# Emitter resistance and the optimum area ratio of the multi-tanh doublet

The doublet is two bipolar differential pairs in parallel, each with tail current $I$. One pair has its larger emitter on the left, the other on the right, and the area ratio is $A>1$ in both. With ideal junctions the third-order transconductance at balance vanishes for $A=2+\sqrt3=$ 3.73, at any temperature and any tail current. The assumption I examine is that the emitters have no series resistance.

## Premises and notation

I keep these premises throughout:

- Each emitter current is $A_kI_S\,e^{V_j/V_T}$, with relative area $A_k$, junction voltage $V_j$ and $V_T=k_BT/q$.
- All four transistors share one temperature and one $I_S$.
- Collector current is a constant $\alpha$ times emitter current, and base resistance is zero.
- The signal is slow enough for static equations.

The new ingredient is a resistance $r$ in series with the unit emitter. I let it scale inversely with area, so the larger emitter has $r/A$. The unit emitter stays fixed when I change $A$.

For the pair with its larger emitter on the left, I write the emitter currents as

$$i_1=\tfrac{I}{2}(1+y),\qquad i_2=\tfrac{I}{2}(1-y).$$

The input is $v=V/V_T$, and the resistance appears through

$$\rho=\frac{Ir}{V_T}.$$

## Where the assumption enters

Going round the loop from one base to the other, I add the junction voltages and the ohmic drops:

$$v=2\,\mathrm{artanh}\,y-\ln A+\frac{\rho}{2A}(1+y)-\frac{\rho}{2}(1-y).$$

Setting $\rho=0$ here is the assumption. The ohmic terms are a constant plus $sy$, with

$$s=\frac{\rho}{2}\left(1+\frac1A\right).$$

The mirrored pair obeys $y_b(v)=-y_a(-v)$. The differential output current is therefore

$$i_o=\alpha I\,[\,y_a(v)-y_a(-v)\,].$$

This is odd in $v$, so even orders cancel. Its third derivative at $v=0$ is $2\alpha I\,y_a'''(0)$, and the null of the doublet is the null of $y_a'''$ for one pair. I drop the index $a$ from here on.

Before differentiating I need the current split at $v=0$. Try $i_1=Ai_2$. The junction voltages are equal, and so are the ohmic drops, because $(r/A)\,i_1=r\,i_2$. The loop equation is satisfied. Since $v$ rises monotonically with $y$, there is no second solution. At balance, for every $\rho$,

$$y=\frac{A-1}{A+1}.$$

So the resistance leaves the offset current alone.

## Third derivative with resistance

Call the right-hand side of the loop equation $f(y)$. Its derivatives are

$$f'=\frac{2}{1-y^2}+s,\qquad f''=\frac{4y}{(1-y^2)^2},\qquad f'''=\frac{4(1+3y^2)}{(1-y^2)^3}.$$

The resistance has entered $f'$ and has left $f''$ and $f'''$ unchanged as functions of $y$. For the inverse function,

$$y'=\frac1{f'},\qquad y'''=\frac{3f''^2-f'f'''}{f'^5}.$$

It helps to define $q_r=s(1-y^2)$. With the split at balance this becomes $q_r=\rho(1-y)$. Substitution gives

$$y'=\frac{1-y^2}{2+q_r},\qquad y'''=\frac{4(1-y^2)\left[\,6y^2-2-q_r(1+3y^2)\,\right]}{(2+q_r)^5}.$$

For $\rho=0$ the bracket vanishes at $y=1/\sqrt3$, and $A=(1+y)/(1-y)$ returns $2+\sqrt3$. Neither $V_T$ nor $I$ appears in that condition. With $\rho>0$ the bracket acquires a negative term, so at the old ratio the cubic term is compressive.

## The corrected optimum

Setting the bracket to zero and replacing $y$ by $(A-1)/(A+1)$, I get

$$A^2-4A+1=2\rho\,\frac{A^2-A+1}{A+1}.$$

This condition involves no expansion in $\rho$. To see that it has one root above $A=1$, I multiply by $A+1$ and collect everything on the left in a cubic $G(A)$. Then $G(1)=-4-2\rho$ and $G'(1)=-6-2\rho$ are both negative. The leading coefficient is positive, so beyond $A=1$ the cubic falls to a minimum and then rises through zero once.

For the first correction I put $A=A_0+a_1\rho$ with $A_0=2+\sqrt3$. Since $A_0^2-4A_0+1=0$, the numerator on the right is $A_0^2-A_0+1=3A_0$. The terms linear in $\rho$ give

$$2\sqrt3\,a_1=\frac{6A_0}{A_0+1},\qquad a_1=\frac{1+\sqrt3}{2}.$$

The result is

$$\boxed{A_{\rm opt}=2+\sqrt3+\frac{1+\sqrt3}{2}\,\frac{Ir}{V_T}+O(\rho^2)}$$

or, as a relative shift,

$$\frac{\Delta A}{A_0}=\frac{\sqrt3-1}{2}\,\frac{Ir}{V_T}.$$

Both independences are lost at this order: the optimum now depends on $I$ and on $T$ through $I/V_T$.

## What remains if I keep the ideal ratio

I want a measure of the distortion left by keeping $A=2+\sqrt3$. A pair with equal emitters and no resistance has $y=\tanh(v/2)$, hence $y'''/y'=-1/2$ at balance. I use that as the unit:

$$D=\frac{y'''/y'}{-1/2}.$$

Positive $D$ means compression, and $D=1$ is the plain pair. At $y=1/\sqrt3$ the general formula gives

$$D=\frac{16q_r}{(2+q_r)^4}=q_r+O(q_r^2),\qquad q_r=\rho\left(1-\frac1{\sqrt3}\right).$$

To first order, $D$ is thus proportional to the voltage dropped across the emitter resistance, measured in $V_T$.

## Size in the variable-gain amplifier

The amplifier works from 233 K to 398 K. For a model of it I take an assumed tail current of 0.5 mA per pair at full gain and an assumed unit-emitter resistance of 5 Ω, both independent of temperature. The product $Ir$ is then 2.50 mV.

| Quantity | 233 K | 398 K |
|---|---|---|
| $V_T$ (mV) | 20.1 | 34.3 |
| $\rho$ | 0.125 | 0.0729 |
| First-order shift $\Delta A$ | 0.170 | 0.0996 |
| First-order $A_{\rm opt}$ | 3.902 | 3.832 |
| $A_{\rm opt}$ from the full condition | 3.904 | 3.832 |
| $D$ at $A=2+\sqrt3$ | 0.0474 | 0.0290 |

The cold end has the larger shift, because $V_T$ is smaller there. Relative to the ideal ratio the first-order shift is 4.56 % cold and 2.67 % hot. Against the root of the full condition, the linear formula misses by 0.0022 in $A$ at the cold end.

In the other direction, a shift of one percent in the optimum ratio at 233 K corresponds, to first order, to $Ir=$ 0.549 mV.

I also checked the sign and the factor without using the derivative formulas. I solved the loop equation numerically at $v=\pm h$ and $\pm2h$ for the cold end, with $A=2+\sqrt3$ and $h=$ 0.02. For the odd function $W(v)=y(v)-y(-v)$,

$$W'''(0)=\frac{W(2h)-2W(h)}{h^3}+O(h^2).$$

This gives −0.0154, and the formula $2y'''$ gives −0.0154. The two agree within one percent.

## Can the bias restore the temperature independence?

Yes, at a fixed gain setting. If $I$ is made proportional to $T$ and $r$ does not vary with $T$, then $\rho$ is constant and so is $A_{\rm opt}$. The small-signal transconductance is

$$G_m=\frac{2\alpha I}{V_T}\,\frac{1-y^2}{2+\rho(1-y)},$$

and it stays constant under the same bias. One corrected area ratio then nulls the cubic term over the whole temperature range.

Gain control by tail current undoes this. Suppose the control reduces $I$ by an assumed factor of 10. At the cold end, with $A=2+\sqrt3$, the transconductance falls by 19.8 dB, and $\rho$ falls by the full factor of 10. Each gain setting has its own optimum, and the layout has one area ratio.

## One compromise ratio for the whole range

Suppose I lay out the ratio that is optimum for some chosen value $\rho_*$. The condition for $\rho_*$ eliminates $6y^2-2$ from the bracket, which leaves

$$D(\rho)=\frac{8(\rho-\rho_*)(1-y)(1+3y^2)}{[\,2+\rho(1-y)\,]^4}.$$

Here $y$ belongs to the chosen ratio. The residual is compressive above $\rho_*$ and expansive below it. To first order it is

$$D=(\rho-\rho_*)\left(1-\frac1{\sqrt3}\right),$$

so the midpoint of the range of $\rho$ makes the two end values equal and opposite at that order.

I return to tail currents that do not vary with temperature. The largest $\rho$ is at full gain and 233 K, namely 0.125. The smallest is at reduced gain and 398 K, namely 0.00729. The midpoint is 0.0659, and the full condition gives a compromise ratio of 3.823.

With this ratio $D$ runs from −0.0245 at the low end to 0.0223 at the high end. It is monotonic in between: $dD/d\rho$ is positive as long as $2+4\rho_*(1-y)>3\rho(1-y)$, and that holds over this range. With the ideal ratio the high end had $D=$ 0.0474. The compromise lowers the largest magnitude of $D$ in the range to 0.516 of that value.

Residual distortion $D$ is plotted against $\rho$ for two fixed area ratios, the ideal $2+\sqrt3$ and the compromise 3.823, with the ends of the operating range marked. The ideal ratio is compressive over the whole range, most strongly at the cold, full-gain end. The compromise curve lies lower and crosses zero at $\rho_*=$ 0.0659, so the residual is split between expansion and compression.

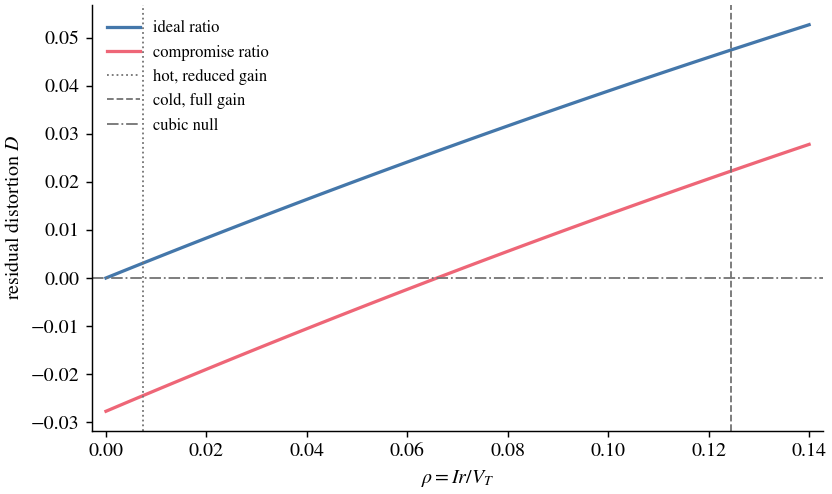

These figures belong to the model with its assumed $I$, $r$ and control range. For another design under the same premises, I need $Ir/V_T$ at the extremes of temperature and gain; the boxed formula then gives the shift to first order.